# Implied time scales of Markov-state models and their variational bound

**Premises and conventions.** A system jumps among $n\ge3$ sites as a continuous-time Markov process, with constant rates $k_{ij}\ge0$ from site $i$ to site $j$. Every site can be reached from every other. The equilibrium probabilities $\pi_i>0$ obey detailed balance, $\pi_ik_{ij}=\pi_jk_{ji}$, which is what "reversible" means here.

The rate matrix has $K_{ij}=k_{ij}$ for $i\ne j$ and $K_{ii}=-\sum_{j\ne i}k_{ij}$. The propagator is $P(\tau)=e^{\tau K}$: the element $P_{ij}$ is the probability of site $j$ a lag time $\tau>0$ after a start at site $i$. Rows sum to one. Observables are real column vectors $f$, the constant observable is written $1$, and the inner product is

$$\langle f,g\rangle=\sum_i\pi_if_ig_i .$$

All time correlation functions are equilibrium averages, without sampling error.

## Problem 1. Relaxation spectrum

Show that $K$ is self-adjoint with non-positive eigenvalues. Expand the autocorrelation function of an observable in its eigenfunctions.

**Solution.** The rate matrix acts as $(Kg)_i=\sum_{j\ne i}k_{ij}(g_j-g_i)$. Multiply by $\pi_if_i$ and sum over $i$. Exchange the labels $i$ and $j$, use detailed balance, and average the two forms:

$$-\langle f,Kg\rangle=\frac12\sum_{i\ne j}\pi_ik_{ij}(f_i-f_j)(g_i-g_j).\tag{1}$$

The right side is symmetric in $f$ and $g$, so $K$ is self-adjoint. It has an orthonormal eigenbasis, $K\psi_l=-\kappa_l\psi_l$, with real $\kappa_l$.

For $f=g$ the right side of (1) is non-negative. It vanishes when $f$ takes equal values on every connected pair of sites, which makes $f$ constant. Hence $\psi_1=1$ and

$$0=\kappa_1<\kappa_2\le\kappa_3\le\dots\le\kappa_n .$$

The relaxation times are $t_l=1/\kappa_l$ for $l\ge2$, and $t_2$ is the longest.

The joint probability of site $i$ at time zero and site $j$ at time $\tau$ is $\pi_iP_{ij}(\tau)$. With $P\psi_l=e^{-\kappa_l\tau}\psi_l$, the autocorrelation function is

$$C_f(\tau)=\langle f,P(\tau)f\rangle=\sum_{l}b_l\,e^{-\kappa_l\tau},\qquad b_l=\langle f,\psi_l\rangle^2 .\tag{2}$$

The weights are non-negative and sum to $\langle f,f\rangle$.

## Problem 2. The lumped transition matrix

Partition the sites into $m$ non-empty states $I$, with $2\le m\le n$. The indicator $\chi_I$ is one on the sites of $I$ and zero elsewhere. Construct the lag-$\tau$ transition matrix between the states. Show that its eigenvalues lie in $(0,1]$, and assign time scales to them.

**Solution.** State $I$ has the population $p_I=\langle\chi_I,\chi_I\rangle$. Given state $I$ at time zero, state $J$ has at time $\tau$ the probability

$$T_{IJ}(\tau)=\frac{\langle\chi_I,P(\tau)\chi_J\rangle}{p_I}.\tag{3}$$

Rows sum to one because $\sum_J\chi_J=1$ and $P1=1$. Since $P$ is self-adjoint, $p_IT_{IJ}=p_JT_{JI}$. So $T$ is self-adjoint in the inner product weighted by $p_I$, and its eigenvalues are real.

Let $V$ be the space of observables that are constant on each state, $f=\sum_Ic_I\chi_I$. The Rayleigh quotient of $T$ is a normalised correlation function of the underlying process:

$$\frac{\sum_{I,J}p_Ic_IT_{IJ}c_J}{\sum_Ip_Ic_I^2}=\frac{C_f(\tau)}{\langle f,f\rangle}.\tag{4}$$

By (2) this is a weighted mean of the numbers $e^{-\kappa_l\tau}$. It is positive, equals one for constant $f$, and is below one for every other $f$. Each eigenvalue of $T$ is a value of the quotient, so

$$1=\lambda_1>\lambda_2(\tau)\ge\dots\ge\lambda_m(\tau)>0 .$$

The Markov-state model is the chain that advances by $T(\tau)$ in steps of length $\tau$. After $M$ steps its mode $l$ has decayed by $\lambda_l^M$. Setting this equal to $e^{-M\tau/\hat t_l}$ defines the **implied time scale**

$$\hat t_l(\tau)=-\frac{\tau}{\ln\lambda_l(\tau)},\qquad 2\le l\le m.\tag{5}$$

It is positive and finite. A hat marks a time of the lumped model.

## Problem 3. The variational bound

Prove $\hat t_2(\tau)\le t_2$ for every partition and lag. Find the condition for equality when $\kappa_2<\kappa_3$, and the effect of splitting a state.

**Solution.** The top eigenvector of $T$ is constant. By the Rayleigh–Ritz principle, $\lambda_2$ is the maximum of (4) over vectors orthogonal to it:

$$\lambda_2(\tau)=\max_{f\in\mathcal F}C_f(\tau),\qquad \mathcal F=\{f\in V:\ \langle f,1\rangle=0,\ \langle f,f\rangle=1\}.\tag{6}$$

For $f\in\mathcal F$ the weights satisfy $b_1=0$ and $\sum_{l\ge2}b_l=1$. Every exponential left in (2) is at most $e^{-\kappa_2\tau}$, so $\lambda_2\le e^{-\tau/t_2}$. The function $-\tau/\ln\lambda$ increases with $\lambda$ on $(0,1)$. Therefore

$$\boxed{\hat t_2(\tau)=-\frac{\tau}{\ln\lambda_2(\tau)}\le t_2 .}\tag{7}$$

For $\kappa_2<\kappa_3$, equality requires $b_2=1$ for the maximising $f$. It therefore holds if and only if $\psi_2$ is constant on each state.

Splitting a state enlarges $\mathcal F$, and a maximum over a larger set cannot be smaller. Refinement thus never lowers $\hat t_2$. Of any two partitions compared at the same lag, the one with the larger $\hat t_2$ is closer to $t_2$. This ranking needs no knowledge of $t_2$.

## Problem 4. Overlap and lag dependence

From here on take $\kappa_2<\kappa_3$. Let $\Pi$ be the orthogonal projector onto $V$, which replaces an observable by its equilibrium mean within each state. Define the squared overlap

$$a=\langle\Pi\psi_2,\Pi\psi_2\rangle\le1,$$

and assume $a>0$. Bound $\lambda_2$ from both sides in terms of $a$. Find the long-lag form of $\hat t_2$, and a lag that guarantees a relative error of at most $\varepsilon$, where $0<\varepsilon<1$.

**Solution.** *Lower bound.* Because $\Pi1=1$, the function $\Pi\psi_2$ is orthogonal to $1$. So $f=\Pi\psi_2/\sqrt a$ belongs to $\mathcal F$. Its slow weight is $b_2=\langle\Pi\psi_2,\psi_2\rangle^2/a=a$. The other terms of (2) are non-negative, and (6) gives $\lambda_2\ge ae^{-\kappa_2\tau}$.

*Upper bound.* For any $f\in\mathcal F$ the Cauchy–Schwarz inequality gives $b_2=\langle f,\Pi\psi_2\rangle^2\le a$. The remaining weight decays at least as fast as $e^{-\kappa_3\tau}$, so

$$C_f\le b_2e^{-\kappa_2\tau}+(1-b_2)e^{-\kappa_3\tau}\le ae^{-\kappa_2\tau}+(1-a)e^{-\kappa_3\tau}.$$

Together,

$$ae^{-\tau/t_2}\le\lambda_2(\tau)\le ae^{-\tau/t_2}\,[1+\delta(\tau)],\qquad \delta(\tau)=\frac{1-a}{a}\,e^{-(\kappa_3-\kappa_2)\tau}.\tag{8}$$

Take logarithms, use $\ln(1+\delta)\le\delta$, and divide by $-\tau$:

$$\frac1{\hat t_2(\tau)}=\frac1{t_2}+\frac{\ln(1/a)-\eta(\tau)}{\tau},\qquad 0\le\eta(\tau)\le\delta(\tau).\tag{9}$$

Here $\eta=\ln(\lambda_2e^{\tau/t_2}/a)$. The single-exponential form $\lambda_2=ae^{-\tau/t_2}$ corresponds to $\eta=0$, and its implied time scale is called $t_a$:

$$\boxed{t_a(\tau)=\frac{t_2}{1+(t_2/\tau)\ln(1/a)}\le\hat t_2(\tau)\le t_2 .}\tag{10}$$

Thus $t_a$ is a lower bound at every lag. It is also the long-lag form of $\hat t_2$, since the reciprocals differ by at most $\delta/\tau$.

For $a<1$ and $\tau\to\infty$, the relative error $1-\hat t_2/t_2$ behaves as $(t_2/\tau)\ln(1/a)$. The fast modes die out exponentially, but the amplitude lost to them leaves an error that falls as $1/\tau$.

Solving $t_a\ge(1-\varepsilon)t_2$ for the lag gives the sufficient condition

$$\tau\ge\tau_\varepsilon=\frac{1-\varepsilon}{\varepsilon}\,t_2\ln\frac1a .\tag{11}$$

## Problem 5. Two states and the transition-state rate

For two states $A$ and $B$, express $\lambda_2$ through the transition probabilities and through the occupancy correlation function. Find $\hat t_2$ as $\tau\to0$, and show that it never decreases with the lag.

**Solution.** The matrix is

$$T=\begin{pmatrix}1-T_{AB}&T_{AB}\\T_{BA}&1-T_{BA}\end{pmatrix}.$$

Its trace is $1+\lambda_2$, so

$$\boxed{\lambda_2=1-T_{AB}-T_{BA}.}\tag{12}$$

With $p_AT_{AB}=p_BT_{BA}$ and $p_A+p_B=1$, it follows that $T_{AB}=p_B(1-\lambda_2)$ and $T_{BA}=p_A(1-\lambda_2)$.

Up to sign, $\mathcal F$ has a single member, the normalised occupancy fluctuation $f=(\chi_A-p_A)/\sqrt{p_Ap_B}$. Hence $\lambda_2$ is the normalised occupancy correlation function:

$$\lambda_2(\tau)=\sum_{l\ge2}b_le^{-\kappa_l\tau},\qquad b_l=\frac{\langle\chi_A,\psi_l\rangle^2}{p_Ap_B},\qquad b_2=a.\tag{13}$$

*Short lag.* Expand $\lambda_2=1-k_0\tau+O(\tau^2)$, where $k_0=-\langle f,Kf\rangle$. In (1), $f$ changes by $1/\sqrt{p_Ap_B}$ across the boundary and is constant on either side. Therefore

$$\frac1{\hat t_2(0)}=k_0=\frac{\Phi}{p_Ap_B}=\frac{\Phi}{p_A}+\frac{\Phi}{p_B},\qquad \Phi=\sum_{i\in A}\sum_{j\in B}\pi_ik_{ij}.\tag{14}$$

The quantity $\Phi$ is the one-way equilibrium flux through the boundary. The ratios $\Phi/p_A$ and $\Phi/p_B$ count every crossing as a reaction: they are the transition-state-theory (TST) rate constants for this boundary.

Define the long-time rate constants by $k_{AB}=p_B/t_2$ and $k_{BA}=p_A/t_2$, so that their sum is $1/t_2$ and their ratio is the equilibrium constant. The transmission coefficient is then

$$\frac{k_{AB}}{k_{AB}^{\rm TST}}=\frac{\hat t_2(0)}{t_2}\le1 .\tag{15}$$

The TST upper bound on the rate is the zero-lag limit of (7).

*Monotonicity.* For $\tau'>\tau$ the function $x^{\tau'/\tau}$ is convex. Jensen's inequality with the weights $b_l$ gives $\lambda_2(\tau')\ge\lambda_2(\tau)^{\tau'/\tau}$, that is, $\hat t_2(\tau')\ge\hat t_2(\tau)$. The implied time scale runs monotonically from the TST value $1/k_0$ to $t_2$.

## Problem 6. Two lags

For two states, decide when the Chapman–Kolmogorov relation $T(2\tau)=T(\tau)^2$ holds. Then eliminate $a$ by using two lags, and show that the resulting estimate is still a lower bound on $t_2$.

**Solution.** A two-state matrix is fixed by its populations and by $\lambda_2$. The relation is therefore equivalent to $\lambda_2(2\tau)=\lambda_2(\tau)^2$. From (13),

$$\lambda_2(2\tau)-\lambda_2(\tau)^2=\sum_{l\ge2}b_l\left[e^{-\kappa_l\tau}-\lambda_2(\tau)\right]^2\ge0 .\tag{16}$$

This variance vanishes when all the weight sits on one decay rate. Under the premises of Problem 4 that means $a=1$. For $a<1$ the sequence of lumped states is not a Markov chain.

The prefactor $a$ cancels in a ratio of eigenvalues, so define

$$t^*(\tau)=\frac{\tau}{\ln[\lambda_2(\tau)/\lambda_2(2\tau)]}.\tag{17}$$

Term by term, (13) gives $\lambda_2(2\tau)\le e^{-\tau/t_2}\lambda_2(\tau)$, hence $t^*\le t_2$. By (16), $\lambda_2(\tau)/\lambda_2(2\tau)\le\lambda_2(2\tau)^{-1/2}$, hence $t^*\ge\hat t_2(2\tau)$. Finally, (9) gives $1/t^*=1/t_2+[\eta(\tau)-\eta(2\tau)]/\tau$. In summary,

$$\hat t_2(2\tau)\le t^*(\tau)\le t_2,\qquad 0\le\frac1{t^*}-\frac1{t_2}\le\frac{\delta(\tau)}{\tau}.\tag{18}$$

The error of $t^*$ falls exponentially with the lag.

## Problem 7. A four-site chain

Four sites lie in a row, with mirror-symmetric rates

$$k_{12}=k_{43}=u,\qquad k_{21}=k_{34}=v,\qquad k_{23}=k_{32}=w .$$

These three are positive and all other rates are zero. Find the spectrum. Then find $a$ and $\lambda_2(\tau)$ for three partitions:

- C, a central cut: $\{1,2\}$, $\{3,4\}$;
- O, an off-centre cut: $\{1\}$, $\{2,3,4\}$;
- R, a refinement of O: $\{1\}$, $\{2,3\}$, $\{4\}$.

**Solution.** Detailed balance gives $\pi=(v,u,u,v)/[2(u+v)]$. The eigenfunctions are even or odd under the mirror.

The even ones are the constant and $(u,-v,-v,u)/\sqrt{uv}$, which decays at the rate $u+v$.

For an odd vector $(x,y,-y,-x)$ the eigenvalue equations read

$$\kappa x=u(x-y),\qquad \kappa y=-vx+(v+2w)y .$$

Their determinant is $\kappa^2-s\kappa+2uw$, with $s=u+v+2w$. At $\kappa=u+v$ it equals $-2vw<0$, so the even rate lies between the two roots:

$$\kappa_2=\frac{s-\sqrt{s^2-8uw}}2,\qquad \kappa_3=u+v,\qquad \kappa_4=\frac{s+\sqrt{s^2-8uw}}2 .\tag{19}$$

The first eigenvalue equation and normalisation give the slow mode:

$$\psi_2=\frac{(1,r,-r,-1)}{\sqrt N},\qquad r=1-\frac{\kappa_2}{u},\qquad N=\frac{v+ur^2}{u+v}.$$

*Partition C.* The fluctuation $f=(1,1,-1,-1)$ is odd and has no weight on $\psi_3$. Its product with $\psi_2$ is $2(\pi_1+\pi_2r)/\sqrt N$. Thus

$$a_C=\frac{(v+ur)^2}{(u+v)(v+ur^2)},\qquad \lambda_2^C=a_Ce^{-\kappa_2\tau}+(1-a_C)e^{-\kappa_4\tau}.\tag{20}$$

With $\Phi=\pi_2w$ and $p_A=p_B=1/2$, equation (14) gives $k_0^C=2uw/(u+v)$.

*Partition O.* State $A$ is site 1, so (13) gives $b_l=\pi_1\psi_l(1)^2/(1-\pi_1)$, where $\psi_l(1)$ is the value on site 1. Since $\pi_1/(1-\pi_1)=v/(2u+v)$,

$$a_O=\frac{v(u+v)}{(2u+v)(v+ur^2)},\qquad b_3=\frac{u}{2u+v},$$

$$\lambda_2^O=a_Oe^{-\kappa_2\tau}+b_3e^{-\kappa_3\tau}+(1-a_O-b_3)e^{-\kappa_4\tau}.\tag{21}$$

With $\Phi=\pi_1u$, equation (14) gives $k_0^O=2u(u+v)/(2u+v)$.

*Partition R.* The space $V$ contains $\psi_3$, so $e^{-\kappa_3\tau}$ is an eigenvalue of $T$. By mirror symmetry the other non-constant eigenvector is $(1,0,0,-1)$. From (1), its weighted mean decay rate is $u$. Jensen's inequality puts its eigenvalue at or above $e^{-u\tau}$, which exceeds $e^{-\kappa_3\tau}$, so this eigenvalue is $\lambda_2$. With $\Pi\psi_2=(1,0,0,-1)/\sqrt N$,

$$a_R=\frac{v}{v+ur^2},\qquad \lambda_2^R=a_Re^{-\kappa_2\tau}+(1-a_R)e^{-\kappa_4\tau}.\tag{22}$$

## Problem 8. Li site occupancy in a model solid electrolyte

A model solid electrolyte forms the ion-conducting gate layer of a memory cell. One Li$^+$ ion hops among four sites in a channel segment that is closed at both ends. The lattice is rigid, no field is applied, and there are no other mobile ions. The temperature is 300 K.

The following parameters are assumed, so the results belong to the model and not to a real compound such as Li$_{10}$GeP$_2$S$_{12}$. Energies are measured from the outer sites 1 and 4:

- inner sites 2 and 3: $E_s$ = 0.03 eV;
- saddles 1–2 and 3–4: $E_a$ = 0.22 eV;
- saddle 2–3: $E_b$ = 0.26 eV;
- attempt frequency of every hop: $\nu$ = 10¹³ s$^{-1}$.

Each hop has an Arrhenius rate. With $\beta$ the inverse thermal energy,

$$u=\nu e^{-\beta E_a},\qquad v=\nu e^{-\beta(E_a-E_s)},\qquad w=\nu e^{-\beta(E_b-E_s)} .$$

(a) Find the relaxation times, overlaps and transmission coefficients. (b) Tabulate the implied time scales for C, O and R. (c) Find the lags that guarantee an error of at most 5 %. (d) Apply the two-lag estimate to O at $\tau$ = 0.5 ns.

**Solution.** (a) The hop rates are $u$ = 2.01 ns$^{-1}$, $v$ = 6.43 ns$^{-1}$ and $w$ = 1.37 ns$^{-1}$. Each outer site has the occupancy 0.381, and each inner site 0.119. From (19), $t_2$ = 1.934 ns, $t_3$ = 0.118 ns and $t_4$ = 0.0938 ns. The slow mode is odd, so it transfers occupancy between the two halves of the segment.

Equations (20)–(22) give $a_C$ = 0.9866, $a_O$ = 0.6882 and $a_R$ = 0.8524.

The zero-lag time scale is 1.53 ns for C and 0.307 ns for O. By (15), the transmission coefficients are 0.792 and 0.159. The cut at the highest saddle has the larger overlap and the larger transmission coefficient.

(b) Insert (20)–(22) into (5), and the overlaps into (10). All times are in ns.

| $\tau$ | $\hat t_2$, C | $t_a$, C | $\hat t_2$, O | $t_a$, O | $\hat t_2$, R |
|---|---|---|---|---|---|
| 0.02 | 1.562 | 0.839 | 0.324 | 0.052 | 0.529 |
| 0.1 | 1.659 | 1.534 | 0.397 | 0.235 | 0.664 |
| 0.5 | 1.839 | 1.838 | 0.799 | 0.791 | 1.199 |
| 2 | 1.909 | 1.909 | 1.421 | 1.421 | 1.675 |
| 10 | 1.929 | 1.929 | 1.804 | 1.804 | 1.876 |

Every entry lies below $t_2$, as (10) requires. In the last two rows $\hat t_2$ and $t_a$ agree to the digits shown. As $\tau\to0$ they separate, because $t_a$ tends to zero and $\hat t_2$ to $1/k_0$.

R refines O, so its time scale is at least that of O. Equations (20) and (22) have the same form and $a_R<a_C$, so R lies below C at every lag. In this model two states divided at the highest saddle give a better $\hat t_2$ than three states that merge the sites on either side of it.

Every curve rises with the lag towards $t_2$ = 1.934 ns without crossing it, and $\hat t_2$ of the central cut stays closest throughout. The figure shows $\hat t_2$ for C, R and O and the lower bound $t_a$ for C and O, with the hop rates of (a) at 300 K. At long lags each $t_a$ merges with its $\hat t_2$, while at short lags it falls towards zero and $\hat t_2$ levels off at the TST value $1/k_0$, which is 1.53 ns for C and 0.307 ns for O.

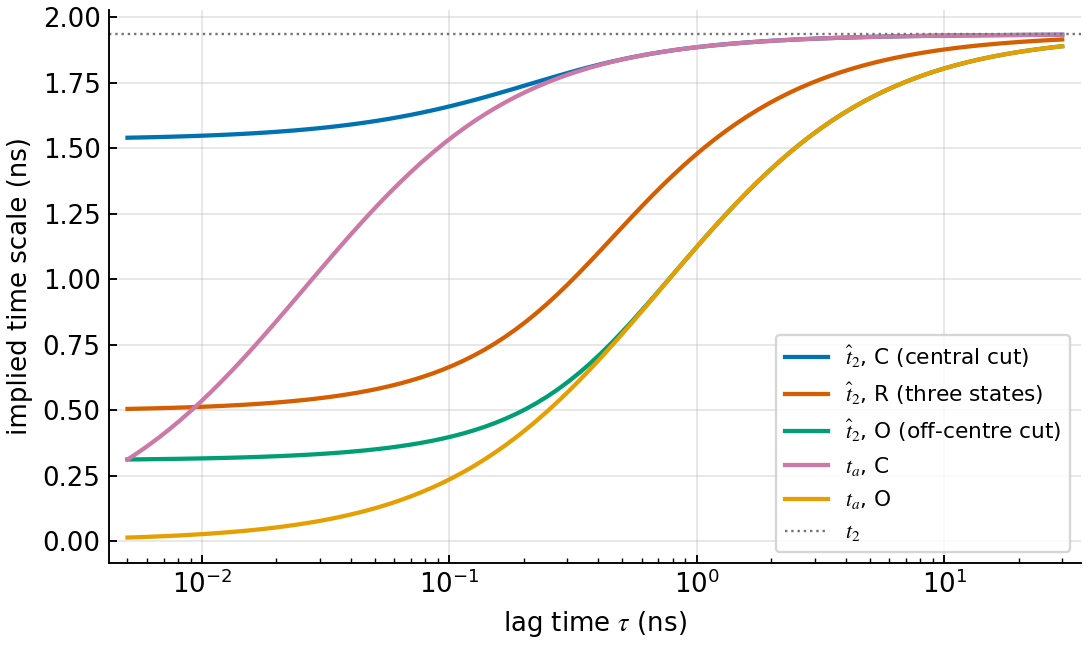

(c) Equation (11) gives $\tau_\varepsilon$ = 0.496 ns for C, 5.87 ns for R and 13.7 ns for O. For C this lag is shorter than $t_2$. For R and O it is longer than the relaxation time being estimated. At its own $\tau_\varepsilon$, the occupancy correlation function of O has fallen to 5.7 × 10⁻⁴.

(d) At $\tau$ = 0.5 ns, partition O has $T_{AB}$ = 0.2881 and $T_{BA}$ = 0.1771, so (12) gives $\lambda_2$ = 0.5348. At twice the lag, $\lambda_2$ = 0.4104. This exceeds $\lambda_2(\tau)^2$ = 0.2861, so the occupancy of site 1 fails the Chapman–Kolmogorov test.

The single-lag estimate at $2\tau$ is 1.123 ns, which is 42 % below $t_2$. The same two eigenvalues inserted in (17) give $t^*$ = 1.888 ns. This is 2.4 % below the model's Li exchange time $t_2$ = 1.934 ns. It meets the tolerance of (c) with lags shorter than $t_2$, and by (18) it remains a lower bound.